# Peak reflection from a silicon ring with an etched notch

## Question

A silicon ring resonator is side-coupled to one bus waveguide. An etched notch in the ring scatters light from the forward into the backward circulating direction and back. Let

- $\kappa$ be the total energy decay rate of each circulating mode,
- $\kappa_e$ the part of $\kappa$ that goes into the bus, and $\kappa_i=\kappa-\kappa_e$ the remainder,
- $\beta>0$ the conservative backscattering rate, equal to half the angular-frequency splitting that the notch produces in the closed, lossless ring.

Light enters the bus from one side. Show by two independent methods that the power reflection at line centre is

$$R_0=\frac{\kappa_e^2\beta^2}{\left(\kappa^2/4+\beta^2\right)^2},$$

and that its maximum over $\beta$ is

$$R_{\max}=\left(\frac{\kappa_e}{\kappa}\right)^2\quad\text{at}\quad \beta=\frac{\kappa}{2}.$$

State what each method assumes, and apply the result to a model ring. (30 marks)

**Conventions.** Fields vary as $e^{-i\omega t}$. The stored energy of a free mode decays as $e^{-\kappa t}$, so its amplitude decays as $e^{-\kappa t/2}$. Line centre $\omega_0$ is the midpoint of the notch-split doublet; it includes any frequency shift that the notch gives to both directions equally. The detuning is $\Delta=\omega-\omega_0$.

## Part A. First derivation: mode amplitudes in time (10 marks)

### A1. Coupling to the bus (2 marks)

Let $a_+$ and $a_-$ be the forward and backward mode amplitudes, with $|a_\pm|^2$ the stored energies. Let $S$ be the incident wave, with $|S|^2$ its power.

Consider first the forward mode without a notch and with loss into the bus alone. Write its drive as $gS$ and the transmitted wave as $S-d\,a_+$, with reference planes chosen so that the direct path has amplitude 1. Without input, the power leaving through the bus is $|d|^2|a_+|^2$, and by definition it is $\kappa_e|a_+|^2$. Hence $|d|^2=\kappa_e$.

With input, the mode equation gives

$$\frac{d|a_+|^2}{dt}=-\kappa_e|a_+|^2+2\,\mathrm{Re}(g\,a_+^*S).$$

Energy conservation requires this to equal incoming minus outgoing power:

$$|S|^2-|S-d\,a_+|^2=2\,\mathrm{Re}(d^*a_+^*S)-\kappa_e|a_+|^2.$$

The two agree for every $S$ and $a_+$ if and only if $g=d^*$. The phase of $a_+$ is free, so take $g=d=\sqrt{\kappa_e}$.

The coupler is assumed to be mirror symmetric and free of reflection of its own. The backward mode then has the same coupling. No wave enters from the far end of the bus, so the reflected wave is

$$S_r=-\sqrt{\kappa_e}\,a_-.$$

These coefficients are taken to be unchanged by the notch and by the other losses.

### A2. Conservative backscattering (2 marks)

Let the notch add $-i\beta_{12}a_-$ to $\dot a_+$ and $-i\beta_{21}a_+$ to $\dot a_-$. With $z=a_+^*a_-$, these terms change the total stored energy at the rate

$$2\,\mathrm{Im}(\beta_{12}z+\beta_{21}z^*)=2\,\mathrm{Im}\left[(\beta_{12}-\beta_{21}^*)z\right].$$

A conservative notch makes this zero for every $z$. Therefore $\beta_{21}=\beta_{12}^*$, and one may write $\beta_{12}=\beta e^{i\chi}$ and $\beta_{21}=\beta e^{-i\chi}$. The closed, lossless ring then has the eigenfrequencies $\omega_0\pm\beta$, in agreement with the definition of $\beta$.

### A3. Steady state (3 marks)

The complete equations are

$$\dot a_+=-\left(i\omega_0+\frac{\kappa}{2}\right)a_+-i\beta e^{i\chi}a_-+\sqrt{\kappa_e}\,S,$$

$$\dot a_-=-\left(i\omega_0+\frac{\kappa}{2}\right)a_--i\beta e^{-i\chi}a_+.$$

For a steady drive at $\omega$, every time derivative becomes a factor $-i\omega$. With $L=\kappa/2-i\Delta$,

$$L\,a_++i\beta e^{i\chi}a_-=\sqrt{\kappa_e}\,S,\qquad L\,a_-=-i\beta e^{-i\chi}a_+.$$

Insert the second equation into the first:

$$a_+=\frac{L\sqrt{\kappa_e}\,S}{L^2+\beta^2},\qquad a_-=-\frac{i\beta e^{-i\chi}\sqrt{\kappa_e}\,S}{L^2+\beta^2}.$$

The phase $\chi$ drops out of the reflected power:

$$R(\Delta)=\frac{|S_r|^2}{|S|^2}=\frac{\kappa_e^2\beta^2}{|L^2+\beta^2|^2}.$$

At $\Delta=0$, $L=\kappa/2$, and the stated formula for $R_0$ follows.

### A4. The maximum (3 marks)

Expand the denominator:

$$|L^2+\beta^2|^2=\left(\frac{\kappa^2}{4}+\beta^2-\Delta^2\right)^2+\kappa^2\Delta^2.$$

Regrouping the same terms gives

$$|L^2+\beta^2|^2=\kappa^2\beta^2+\left(\Delta^2+\frac{\kappa^2}{4}-\beta^2\right)^2.$$

The last square is non-negative, so

$$R(\Delta)\le\frac{\kappa_e^2\beta^2}{\kappa^2\beta^2}=\left(\frac{\kappa_e}{\kappa}\right)^2.$$

Equality requires $\Delta^2=\beta^2-\kappa^2/4$. At line centre this means $\beta=\kappa/2$, which proves the result.

The bound also holds away from line centre:

- For $\beta<\kappa/2$, the squared term is smallest at $\Delta=0$. There is one reflection peak, and it lies below the bound.
- For $\beta=\kappa/2$, the single peak at $\Delta=0$ reaches the bound.
- For $\beta>\kappa/2$, two peaks at $\Delta=\pm\sqrt{\beta^2-\kappa^2/4}$ reach the bound, while the reflection at line centre lies below it.

The three cases of the bound are plotted as $R(\Delta)$ in units of $(\kappa_e/\kappa)^2$, for $\beta=\kappa/4$, $\kappa/2$ and $\kappa$ at fixed $\kappa$ and $\kappa_e$. The single peak rises to the bound at $\beta=\kappa/2$. For the stronger notch it has split into two peaks that still reach the bound, with a dip between them at line centre.

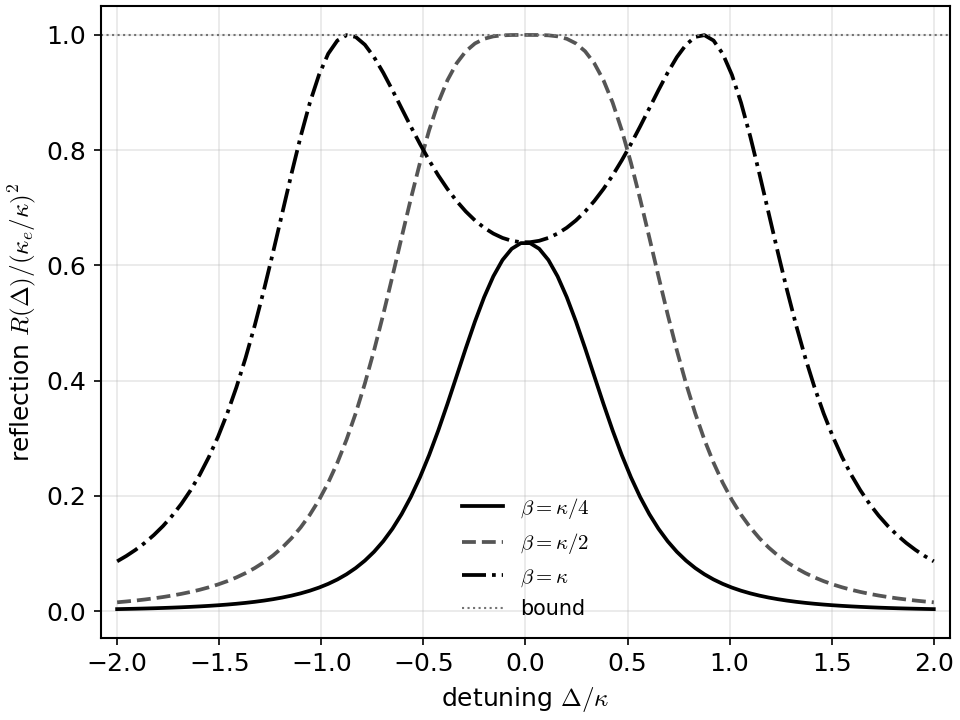

## Part B. Second derivation: waves followed around the ring (10 marks)

This derivation uses no mode equation. It joins the travelling fields at the coupler and at the notch, and sums all round trips by solving the resulting linear equations.

### B1. Elements of the ring (2 marks)

Let the coupler be a lossless point element with through amplitude $c$ and cross amplitude $is$, where $c$ and $s$ are positive and $c^2+s^2=1$. Place the notch diametrically opposite. Let it be lossless, reciprocal and symmetric, with transmission $\cos\theta$ and reflection $i\sin\theta$, where $0<\theta\le\pi/2$. A phase common to both notch amplitudes is included in the round-trip phase.

Propagation around the whole ring, without coupler and notch, multiplies a field by $p=Ae^{i\phi}$. Each half of the ring contributes $\sqrt p$. Let $T$ be the round-trip time, taken as constant over the line, so that $\phi=\Delta T$ up to a multiple of $2\pi$.

The energy left after one round trip fixes the decay rates:

$$c^2=e^{-\kappa_eT},\qquad A^2=e^{-\kappa_iT},\qquad q\equiv cA=e^{-\kappa T/2}.$$

### B2. Sum and difference waves (3 marks)

Let $u$ and $v$ be the forward and backward fields just after they leave the coupler into the ring, and $u'$ and $v'$ the fields that arrive back at it. Each arriving field has crossed two half-rings and met the notch once:

$$u'=p(u\cos\theta+iv\sin\theta),\qquad v'=p(iu\sin\theta+v\cos\theta).$$

The coupler gives

$$u=cu'+isS,\qquad v=cv',\qquad S_r=isv'.$$

Define $w_\pm=u\pm v$ and $w'_\pm=u'\pm v'$. The notch does not mix these combinations:

$$w'_\pm=pe^{\pm i\theta}w_\pm,\qquad w_\pm=cw'_\pm+isS.$$

Hence

$$w'_\pm=\frac{isS\,pe^{\pm i\theta}}{1-cpe^{\pm i\theta}}.$$

In the closed, lossless ring, $c=A=1$ and $S=0$. A non-zero field then requires $e^{i(\phi\pm\theta)}=1$, so the resonances nearest line centre lie at $\Delta=\mp\theta/T$. Half their splitting is

$$\beta=\frac{\theta}{T}.$$

The backward field is $v'=(w'_+-w'_-)/2$. Over a common denominator the terms in $cp^2$ cancel in the numerator, and

$$S_r=-\frac{i s^2p\sin\theta}{(1-cpe^{i\theta})(1-cpe^{-i\theta})}\,S.$$

At line centre $p=A$, so

$$R_T=\left[\frac{s^2A\sin\theta}{1+q^2-2q\cos\theta}\right]^2.$$

The definitions of the rates give $s^2A=2q\sinh(\kappa_eT/2)$ and $1+q^2=2q\cosh(\kappa T/2)$. The factor $2q$ cancels:

$$R_T=\left[\frac{\sinh(\kappa_eT/2)\,\sin\theta}{\cosh(\kappa T/2)-\cos\theta}\right]^2.$$

### B3. Maximum before the small-loss limit (3 marks)

Set $C=\cosh(\kappa T/2)$. The factor that depends on the notch obeys

$$\frac{d}{d\theta}\,\frac{\sin\theta}{C-\cos\theta}=\frac{C\cos\theta-1}{(C-\cos\theta)^2}.$$

The derivative is positive below the angle at which $\cos\theta=1/C$ and negative above it. This angle therefore gives the maximum over the whole allowed range. There

$$\sin\theta=\tanh\frac{\kappa T}{2},\qquad \tan\theta=\sinh\frac{\kappa T}{2},$$

and $C-1/C=\sinh^2(\kappa T/2)/\cosh(\kappa T/2)$. Substitution yields

$$R_{T,\max}=\left[\frac{\sinh(\kappa_eT/2)}{\sinh(\kappa T/2)}\right]^2.$$

The power series of $\sinh y/y$ has positive coefficients, so this function increases for $y>0$. Since $\kappa_e\le\kappa$, it follows that $R_{T,\max}\le(\kappa_e/\kappa)^2$.

### B4. Small change per round trip (2 marks)

Now let $\kappa T$, $\kappa_eT$ and $\beta T$ tend to zero at fixed ratios of the rates. To leading order,

$$\sinh\frac{\kappa_eT}{2}\,\sin(\beta T)\to\frac{\kappa_e\beta T^2}{2},$$

$$\cosh\frac{\kappa T}{2}-\cos(\beta T)\to\frac{T^2}{2}\left(\frac{\kappa^2}{4}+\beta^2\right).$$

The factor $T^2/2$ cancels, and

$$R_T\to\frac{\kappa_e^2\beta^2}{(\kappa^2/4+\beta^2)^2}=R_0.$$

For each $T$, $R_T\le R_{T,\max}\le(\kappa_e/\kappa)^2$, so the limit obeys the same bound. The optimum angle satisfies $\tan(\beta T)=\sinh(\kappa T/2)$, whose limit is $\beta=\kappa/2$. Inserting this value into $R_0$ gives

$$R_0=\frac{\kappa_e^2\,\kappa^2/4}{(\kappa^2/2)^2}=\left(\frac{\kappa_e}{\kappa}\right)^2.$$

The second derivation is complete.

## Part C. What each route assumes (4 marks)

**Both routes** assume linear, time-independent optics, one guided mode in each direction, equal decay rates for the two directions, a coupler without reflection of its own, and input from one side. Both take the backscattering as conservative: loss may reduce the energy of each direction, but it does not couple the directions to each other.

**The first route** further assumes that

1. one pair of ring modes carries the response;
2. $\kappa$, $\kappa_e$ and $\beta$ are independent of frequency across the line;
3. the bus responds without delay, so that the coupling coefficients are constants.

It needs neither the position of the notch nor the round-trip time. Energy conservation fixes the bus coupling and the form of the backscattering terms.

**The second route** further assumes that

1. coupler and notch are point elements, placed opposite each other;
2. the two halves of the ring have equal loss and equal phase;
3. the round-trip time is constant across the line;
4. for the last step alone, loss, bus coupling and notch reflection per round trip tend to zero.

It does not select one pair of modes, because the round-trip equations contain every longitudinal order. Its formula for $R_{T,\max}$ holds before the fourth assumption is made.

## Part D. Application to a model ring (6 marks)

Take a ring of circumference 100 µm. The assumed group index is 4.2, the assumed power cross-coupling to the bus is $s^2=$ 0.02, and the assumed fractional power loss per round trip is $1-A^2=$ 0.005. The numbers below belong to this model.

**Rates (2 marks).** The round-trip time is the group index times the circumference divided by the speed of light: $T=$ 1.40 ps. From $\kappa_e=-\ln(1-s^2)/T$ and $\kappa_i=-\ln(A^2)/T$,

- $\kappa_e=$ 14.4 ns$^{-1}$,
- $\kappa_i=$ 3.58 ns$^{-1}$,
- $\kappa=$ 18.0 ns$^{-1}$.

**Notch and peak (2 marks).** The optimum backscattering rate is $\beta=\kappa/2=$ 9.00 ns$^{-1}$. The peak reflection is $(\kappa_e/\kappa)^2=$ 0.642. In the round-trip description, the optimum notch has the single-pass power reflection $\sin^2\theta=\tanh^2(\kappa T/2)=$ 1.59 × 10⁻⁴. The round-trip maximum lies below $(\kappa_e/\kappa)^2$ by the relative amount 1.9 × 10⁻⁵.

**Power balance (2 marks).** At line centre, the first route gives the transmitted fraction

$$P_t=\left|1-\sqrt{\kappa_e}\,\frac{a_+}{S}\right|^2=\left[1-\frac{\kappa_e\kappa/2}{\kappa^2/4+\beta^2}\right]^2.$$

The fraction lost from the ring other than into the bus is

$$P_l=\kappa_i\,\frac{|a_+|^2+|a_-|^2}{|S|^2}=\frac{\kappa_i\kappa_e}{\kappa^2/4+\beta^2}.$$

With $R_0$ these fractions add to 1. For the model ring:

| $\beta/\kappa$ | reflected $R_0$ | transmitted $P_t$ | lost $P_l$ |
|---|---|---|---|
| 1/4 | 0.411 | 0.0795 | 0.510 |
| 1/2 | 0.642 | 0.0395 | 0.319 |
| 1 | 0.411 | 0.462 | 0.127 |

The first and third rows have equal reflection. With $x=2\beta/\kappa$,

$$\frac{R_0}{R_{\max}}=\frac{4x^2}{(1+x^2)^2},$$

which is unchanged when $x$ is replaced by $1/x$. Half and twice the optimum backscattering rate both give $16/25$ of the peak.

At the optimum, the balance for any $\kappa_e$ and $\kappa_i$ becomes

$$R_0=\frac{\kappa_e^2}{\kappa^2},\qquad P_t=\frac{\kappa_i^2}{\kappa^2},\qquad P_l=\frac{2\kappa_e\kappa_i}{\kappa^2}.$$

The sum is $(\kappa_e+\kappa_i)^2/\kappa^2=1$. Complete reflection at the optimum therefore requires $\kappa_i=0$.